How long does a vibration stay in a short molecule before it leaks into the contacts? The time can be estimated from the width of one peak in a heat spectrum.

The model is a line of atoms: two beads of 90 u between two identical heavy chains, the leads, held at 330 K and 270 K. All springs are harmonic and their strengths are round numbers, so the result describes this model and not a particular molecule. Take the purple curve, where both contact springs are 10 N/m, and go to its right-hand peak. There the two beads swing against each other.

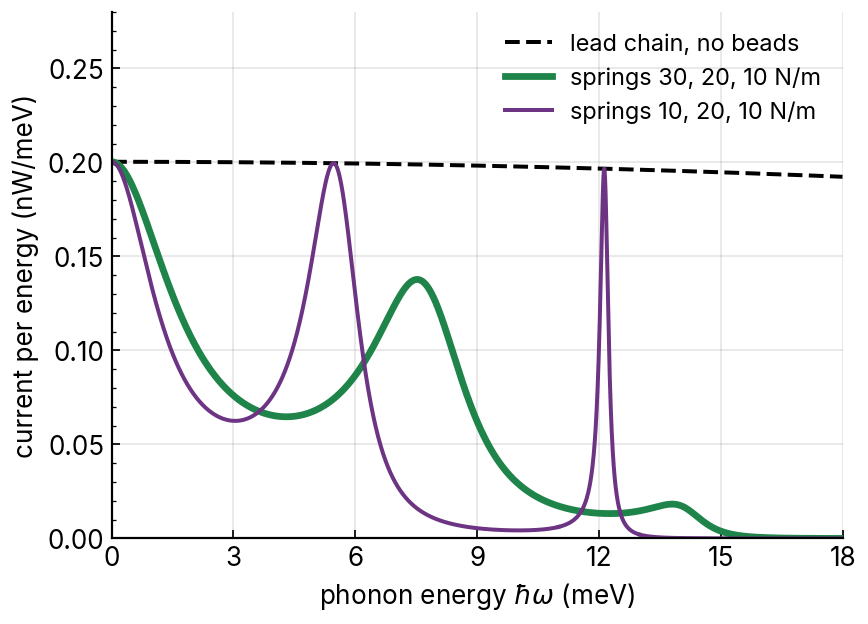

**The lifetime.** The peak is about 0.20 nW/meV high, so the grid line at 0.10 cuts it at half height. The left flank passes almost exactly through the grid crossing at 12 meV, and the right flank comes down about a quarter of a meV further on. I read a full width of $w = 0.25 \pm 0.05$ meV.

A mode that loses its phonons at a total rate $\gamma$ has a peak of full width $\hbar\gamma$. The lifetime is therefore

$$\tau=\frac{\hbar}{w}=\frac{0.658\ \text{meV ps}}{0.25\ \text{meV}}\approx 2.6\ \text{ps},$$

with a range from 2.2 to 3.3 ps. The leads are the only way out here. Anharmonic springs would open further channels and could shorten this time.

**Which way out?** The rate $\gamma$ is the sum of $\gamma_L$ and $\gamma_R$, the leak rates into the left and right leads. The purple junction is its own mirror image, with equal beads, equal contact springs and identical chains. The two rates must therefore be equal, each $1/(2\tau)$. The figure shows a consequence. For a sharp, isolated mode, the height of the tip divided by the height of the dashed line at the same energy is

$$\frac{4\gamma_L\gamma_R}{(\gamma_L+\gamma_R)^2}.$$

Equal rates make this 1, and the tip does reach the dashed line. The symmetry is the sharper argument, though: rates differing by 20% would lower the tip by less than 1%, too little to see. Weakening both contacts equally would make such a peak narrower without lowering its tip relative to the dashed line.

**The traffic.** The area under the peak is the heat current carried by this mode. For a Lorentzian shape it is

$$\frac{\pi}{2}\times 0.20\ \frac{\text{nW}}{\text{meV}}\times 0.25\ \text{meV}\approx 0.079\ \text{nW}.$$

Each phonon carries $\varepsilon = 12.1$ meV, or $1.94\times10^{-21}$ J. The net flow is thus about 0.041 phonons per picosecond, one every 25 ps or so. That is roughly ten times the lifetime. Phonons enter and leave on both sides all the time, and most of this exchange cancels.

**The rate equation behind the peak.** Let $n_L$ and $n_R$ be the Bose occupations of the two leads at energy $\varepsilon$, and $N$ the occupation of the mode. The left lead delivers the heat current

$$I=\varepsilon\,\gamma_L\,(n_L-N).$$

With equal leak rates, $N$ settles halfway between $n_L$ and $n_R$, so

$$I=\frac{\varepsilon\,(n_L-n_R)}{4\tau}.$$

The difference in occupation is then four times the net number of phonons that cross in one lifetime:

$$n_L-n_R = 4\times 0.041\ \text{ps}^{-1}\times 2.6\ \text{ps}\approx 0.43.$$

The Bose function gives 1.89 at 330 K and 1.47 at 270 K, a difference of 0.42.

The agreement is much closer than the 20% uncertainty in the width would suggest. The reason is that $w$ cancels: a wider peak carries more current, but its phonons stay for a correspondingly shorter time. Only the height and the position remain, and both can be read to a few per cent.

In the full theory, the current is an integral over all frequencies. For a sharp mode that integral shrinks to a single term of a rate equation, and the peak shows its parts: the position gives the energy per phonon, the width gives the leak rate, and the height carries the difference in occupation between the leads.